# Vibrational plateau and its cut-off by VT relaxation and spontaneous emission

## 1. Premises and conventions

**Ladder.** Diatomic molecules of one species, total density $N$, gas temperature $T$. A fraction $f_v$ is in level $v$. The spacings are

$$E_{v+1}-E_v=E_{10}-2\Delta E\,v ,\qquad \Delta E>0 .$$

"Transition $v$" means the pair of levels $(v,v+1)$. Abbreviations:

$$\varepsilon=\frac{2\Delta E}{kT},\qquad F_v=(v+1)f_v .$$

**VV exchange.** One quantum passes from transition $w$ to transition $v$:

$$\mathrm{AB}(w+1)+\mathrm{AB}(v)\to \mathrm{AB}(w)+\mathrm{AB}(v+1).$$

The energy released is $(E_{10}-2\Delta E\,w)-(E_{10}-2\Delta E\,v)=2\Delta E\,(v-w)$. For $n=v-w>0$ the process is exothermic, and its rate coefficient is taken as

$$K(v,w)=Q_{10}(v+1)(w+1)\,q(n),\qquad q(n)=\left(\tfrac32-\tfrac12e^{-\delta_{VV}n}\right)e^{-\delta_{VV}n}.$$

Detailed balance fixes the reverse coefficient: $K(w,v)=e^{-\varepsilon n}K(v,w)$.

**VT relaxation.** $v+1\to v$ in a collision has the rate coefficient $P_{10}(v+1)e^{\delta_{VT}v}$. The reverse, thermally activated step is dropped.

**Spontaneous emission.** $v+1\to v$ has the rate $A_{10}(v+1)$. The photons leave the gas, and overtone emission is dropped.

**Pumping and ends.** The state is stationary. Pumping acts on levels up to $v^*$ (Section 3). No molecules are removed at the top of the ladder.

**Local premises above $v^*$.**

- $v+1\gg1$.
- $F_v$ changes little over the exchange range $1/\delta_{VV}$.
- The curvature $\kappa=\mathrm d^2\ln f/\mathrm dv^2$ obeys $|\kappa|\ll\varepsilon$ and $|\kappa|\ll\delta_{VV}$.

## 2. From molecules to quanta

Let $NQ_{10}W(v,w)$ be the net rate, per molecule of gas, at which quanta pass from transition $w$ to transition $v$. For $n=v-w>0$,

$$W(v,w)=(v+1)(w+1)\,q(n)\left[f_vf_{w+1}-e^{-\varepsilon n}f_{v+1}f_w\right]. \tag{1}$$

A quantum gained by $v$ is lost by $w$, so $W(w,v)=-W(v,w)$ and $W(v,v)=0$.

**Molecular balance.** The net upward VV current of molecules through transition $v$ is

$$J_v=NQ_{10}\sum_wW(v,w).$$

The downward current from VT and emission is

$$L_v=\left(NP_{10}e^{\delta_{VT}v}+A_{10}\right)(v+1)f_{v+1}.$$

Stationarity of $f_v$ above the pumped levels requires

$$J_{v-1}-L_{v-1}=J_v-L_v .$$

The net current is therefore the same through all these transitions. It vanishes at the top of the ladder, hence

$$J_v=L_v. \tag{2}$$

**Flux of quanta.** Cut the set of transitions just below transition $u$. The upward flux of quanta across the cut is

$$\Pi(u)=NQ_{10}\sum_{v\ge u}\ \sum_{w<u}W(v,w). \tag{3}$$

Subtract the flux across the next cut. Pairs common to both sums cancel:

$$\Pi(v)-\Pi(v+1)=NQ_{10}\left[\sum_{w<v}W(v,w)-\sum_{a>v}W(a,v)\right].$$

By antisymmetry $-W(a,v)=W(v,a)$, so the bracket is the full sum over partners of $v$:

$$\Pi(v)-\Pi(v+1)=J_v. \tag{4}$$

With (2), the flux of quanta falls from cut to cut by what VT and emission remove:

$$\Pi(v)-\Pi(v+1)=L_v. \tag{5}$$

## 3. Where the Treanor law ends

Without losses, (2) is satisfied if each bracket in (1) vanishes:

$$\ln\frac{f_{v+1}}{f_v}-\varepsilon v=\ln\frac{f_{w+1}}{f_w}-\varepsilon w .$$

Both sides equal one constant, called $-\theta$. Summing from the ground level gives the Treanor law

$$f_v=f_0\exp\left[-\theta v+\tfrac{\varepsilon}{2}v(v-1)\right],\qquad \theta=\ln\frac{f_0}{f_1}=\frac{E_{10}}{kT_1}, \tag{6}$$

where the last equality defines the vibrational temperature $T_1$. Setting the derivative of the exponent to zero gives the minimum:

$$v^*=\frac{\theta}{\varepsilon}+\frac12=\frac{E_{10}T}{2\Delta E\,T_1}+\frac12. \tag{7}$$

Above $v^*$, (6) rises with $v$. It also carries no flux of quanta, since all $W$ vanish, so it cannot feed the losses in (5). The model therefore uses (6) up to $v^*$, a flux-carrying solution above it, and takes $F$ as continuous at $v^*$.

## 4. The near-resonant flux

Let $r_v=f_{v+1}/f_v$. With a slowly varying curvature, $\ln r$ grows by $\kappa$ per level, so $r_w=r_ve^{-\kappa n}$. Then (1) becomes

$$W(v,w)=F_vF_w\,r_v\,q(n)\left[e^{-\kappa n}-e^{-\varepsilon n}\right]. \tag{8}$$

- For $\kappa=\varepsilon$ the bracket is zero: this is the Treanor law.
- Under the local premises, $e^{-\kappa n}\to1$, $r_v\to1$ and $F_vF_w\to F^2$, taken at the cut.

Hence

$$W\simeq F^2q(n)\left(1-e^{-\varepsilon n}\right).$$

**Counting pairs.** In (3), a pair with $v-w=n$ straddles the cut for $w=u-1,\,u-2,\dots,u-n$. These are $n$ pairs, so

$$\Pi(v)=NQ_{10}\,G\,F_v^2,\qquad G=\sum_{n\ge1}n\,q(n)\left(1-e^{-\varepsilon n}\right). \tag{9}$$

**Closed form of $G$.** Differentiating the geometric series gives

$$h(x)\equiv\sum_{n\ge1}n\,e^{-xn}=\frac{e^{-x}}{(1-e^{-x})^2}=\frac1{4\sinh^2(x/2)} .$$

Inserting the two exponentials of $q(n)$,

$$G=\tfrac32\left[h(\delta_{VV})-h(\delta_{VV}+\varepsilon)\right]-\tfrac12\left[h(2\delta_{VV})-h(2\delta_{VV}+\varepsilon)\right]. \tag{10}$$

**Limit $\varepsilon\ll\delta_{VV}\ll1$.** Here $h(x)\to1/x^2$, so $h(x)-h(x+\varepsilon)\to2\varepsilon/x^3$. Then

$$G\to\frac{\varepsilon}{\delta_{VV}^3}\left(3-\frac18\right)=\frac{23}{4}\,\frac{\Delta E}{kT\,\delta_{VV}^3}\approx\frac{6\,\Delta E}{kT\,\delta_{VV}^3}. \tag{11}$$

Rounding $23/4$ to $6$ multiplies $G$ by $24/23$. Per unit density the flux of quanta is then

$$\frac{\Pi}{N}\approx\frac{6\,Q_{10}\,\Delta E}{\delta_{VV}^3\,kT}\,(v+1)^2f_v^2. \tag{12}$$

The flux is quadratic in $f_v$ because both partners of a near-resonant exchange sit at nearly the same height on the ladder. It is upward because $\varepsilon>0$ makes the upward transfer exothermic.

## 5. The plateau with its losses

Treat $v$ as continuous. The left side of (5) becomes $-\mathrm d\Pi/\mathrm dv$. For $v+1\gg1$ and slowly varying $F$, $(v+1)f_{v+1}\to F$. With (9),

$$NQ_{10}G\,\frac{\mathrm d(F^2)}{\mathrm dv}=-\left(NP_{10}e^{\delta_{VT}v}+A_{10}\right)F. \tag{13}$$

The left side is $2NQ_{10}G\,F\,F'$. A factor $F$ cancels where $F>0$:

$$F'=-\frac{1}{2Q_{10}G}\left(P_{10}e^{\delta_{VT}v}+\frac{A_{10}}{N}\right). \tag{14}$$

The quadratic flux and the linear loss have turned a nonlinear balance into a direct integration:

$$(v+1)f_v=C-B\,e^{\delta_{VT}v}-S\,v,\qquad B=\frac{P_{10}}{2Q_{10}G\,\delta_{VT}},\qquad S=\frac{A_{10}}{2NQ_{10}G}. \tag{15}$$

Continuity at $v^*$ fixes the constant. With $F^*=(v^*+1)f_{v^*}$ from (6),

$$C=F^*+B\,e^{\delta_{VT}v^*}+S\,v^*. \tag{16}$$

**Without emission**, $S=0$, and the limit (11) gives

$$(v+1)f_v=C-\frac{P_{10}}{Q_{10}}\,\frac{kT\,\delta_{VV}^3}{12\,\Delta E\,\delta_{VT}}\,e^{\delta_{VT}v}. \tag{17}$$

Where the second term is small against $C$, $f_v=C/(v+1)$: the plateau.

**With emission**, $(v+1)f_v$ acquires a linear descent. Its slope $S$ is proportional to $1/N$, while $B$ does not depend on $N$.

## 6. The cut-off

**VT alone.** The plateau ends where the two terms are equal:

$$v_c^{(0)}=\frac1{\delta_{VT}}\ln\frac CB. \tag{18}$$

A change of $B$ by a factor $b$ at fixed $C$ shifts the end by $-\ln b/\delta_{VT}$ levels.

**VT and emission.** The end satisfies $C-Sv_c=Be^{\delta_{VT}v_c}$. Put $x=C/S-v_c$. Then $Sx=B\,e^{\delta_{VT}C/S}e^{-\delta_{VT}x}$, or

$$\delta_{VT}x\,e^{\delta_{VT}x}=\frac{\delta_{VT}B}{S}\,e^{\delta_{VT}C/S}.$$

The Lambert function $\mathcal W$, defined by $\mathcal W(z)e^{\mathcal W(z)}=z$, solves this:

$$v_c=\frac CS-\frac1{\delta_{VT}}\,\mathcal W\!\left(\frac{\delta_{VT}B}{S}\,e^{\delta_{VT}C/S}\right). \tag{19}$$

By (14) $F$ decreases steadily, so there is one such end. Beyond it (15) would be negative. The other solution of (13), $F=0$, continues the result.

**Which loss acts where.** The two terms in the bracket of (14) are equal at

$$v_r=\frac1{\delta_{VT}}\ln\frac{A_{10}}{NP_{10}}. \tag{20}$$

Below $v_r$ emission removes more quanta per transition, above it VT does.

**Resolution of the edge.** For $S=0$ and $y=v_c^{(0)}-v$, (15) reads $F=C(1-e^{-\delta_{VT}y})$. Two derivatives give

$$\left|\frac{\mathrm d^2\ln F}{\mathrm dv^2}\right|=\frac{\delta_{VT}^2}{4\sinh^2(\delta_{VT}y/2)} .$$

This reaches $\varepsilon$ at the distance

$$y_e=\frac{2}{\delta_{VT}}\,\mathrm{arsinh}\frac{\delta_{VT}}{2\sqrt\varepsilon}. \tag{21}$$

Within about $y_e$ of the end the premise $|\kappa|\ll\varepsilon$ fails. The cut-off is thus the zero of the local law, and the shape of the last few levels is not resolved by it.

**Global balance.** Integrating (13) from $v^*$ to $v_c$, where $F=0$:

$$NQ_{10}G\,F^{*2}=\int_{v^*}^{v_c}\left(NP_{10}e^{\delta_{VT}v}+A_{10}\right)F\,\mathrm dv. \tag{22}$$

All quanta that enter the plateau leave it as heat or as light.

## 7. Numerical illustration: a model gas of the CO kind

Conditions: $T$ = 125 K and $N$ = 10¹⁶ cm⁻³. All molecular parameters and the vibrational state are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| $E_{10}$ | 0.27 eV |
| $\Delta E$ | 1.5 meV |
| $T_1$ | 2000 K |
| $f_0$ | 0.73 |
| $\delta_{VV}$ | 0.6 |
| $\delta_{VT}$ | 0.35 |
| $Q_{10}$ | 3 × 10⁻¹² cm³/s |
| $P_{10}$ | 10⁻²⁰ cm³/s |
| $A_{10}$ | 30 s⁻¹ |

**Start of the plateau.** $\varepsilon$ = 0.279 and $\theta$ = 1.57, so (7) gives $v^*$ = 6.12. From (6), $F^*$ = 0.0280. At $v^*$ the plateau curvature $1/(v+1)^2$ is 7.1 % of $\varepsilon$.

**Flux coefficient.** The ratio $\varepsilon/\delta_{VV}$ = 0.46 is not small. The sum (10) is therefore used: $G$ = 2.10. The limiting form with the factor 6 would give 3.87.

As a check of (9), the double sum (3) for $f_v=C/(v+1)$, cut at $u=30$, gives 0.964 times $NQ_{10}GC^2$.

**Coefficients of (15).** $B$ = 2.26 × 10⁻⁹, $S$ = 2.38 × 10⁻⁴, $C$ = 0.0295.

| $v$ | VT term $Be^{\delta_{VT}v}$ | emission term $Sv$ | $(v+1)f_v$ |
|---|---|---|---|
| 10 | 7.50 × 10⁻⁸ | 0.00238 | 0.0271 |
| 20 | 2.48 × 10⁻⁶ | 0.00475 | 0.0247 |
| 30 | 8.22 × 10⁻⁵ | 0.00713 | 0.0222 |
| 40 | 0.00272 | 0.00951 | 0.0172 |

The fractions from (6) up to $v^*$ and from (15) above it add up to 0.999, which shows that the assumed $f_0$ fits the rest of the distribution.

**Cut-off.**

- VT and emission, (19): $v_c$ = 45.5.
- VT alone with the same $F^*$, (18): $v_c^{(0)}$ = 46.7.
- VT alone with the limiting $G$ of (11), factor 6: 48.4.
- Equal loss rates, (20): $v_r$ = 36.0.
- Unresolved edge, (21): $y_e$ = 1.9 levels.

The dropped upward VT step has, at $v_c$, a rate coefficient 4.1 × 10⁻⁶ times that of the downward step.

**Fate of the quanta.** The flux entering at $v^*$ is $NQ_{10}GF^{*2}$ = 49.5 quanta per molecule and second. By (22), emission carries off 52.4 % of it and VT the rest. Emission thus shifts the end of this plateau by 1.2 levels, while at $v=30$ it has lowered $(v+1)f_v$ by 20 % of $F^*$.

The plot below shows $(v+1)f_v$ from (15), continued by zero beyond its end, for VT alone and for VT with emission at the density used above and at a lower one; $T$ = 125 K, $F^*$ and the assumed parameters are held fixed. With VT alone the curve stays flat until it falls steeply at the cut-off. Emission adds a linear descent, which is steeper at the lower density and there ends the plateau at a lower level.

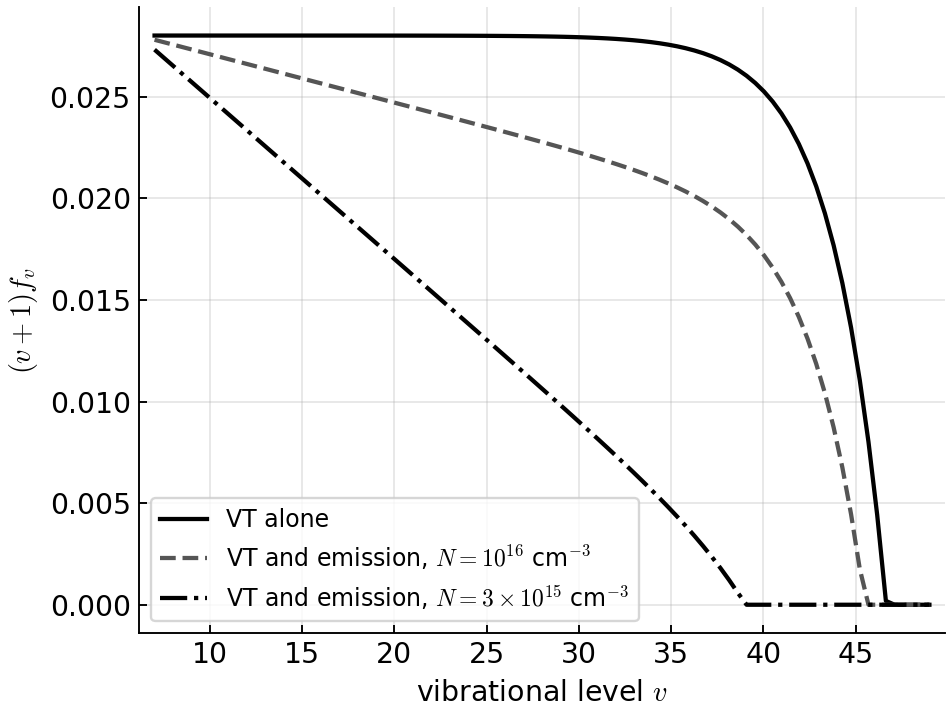

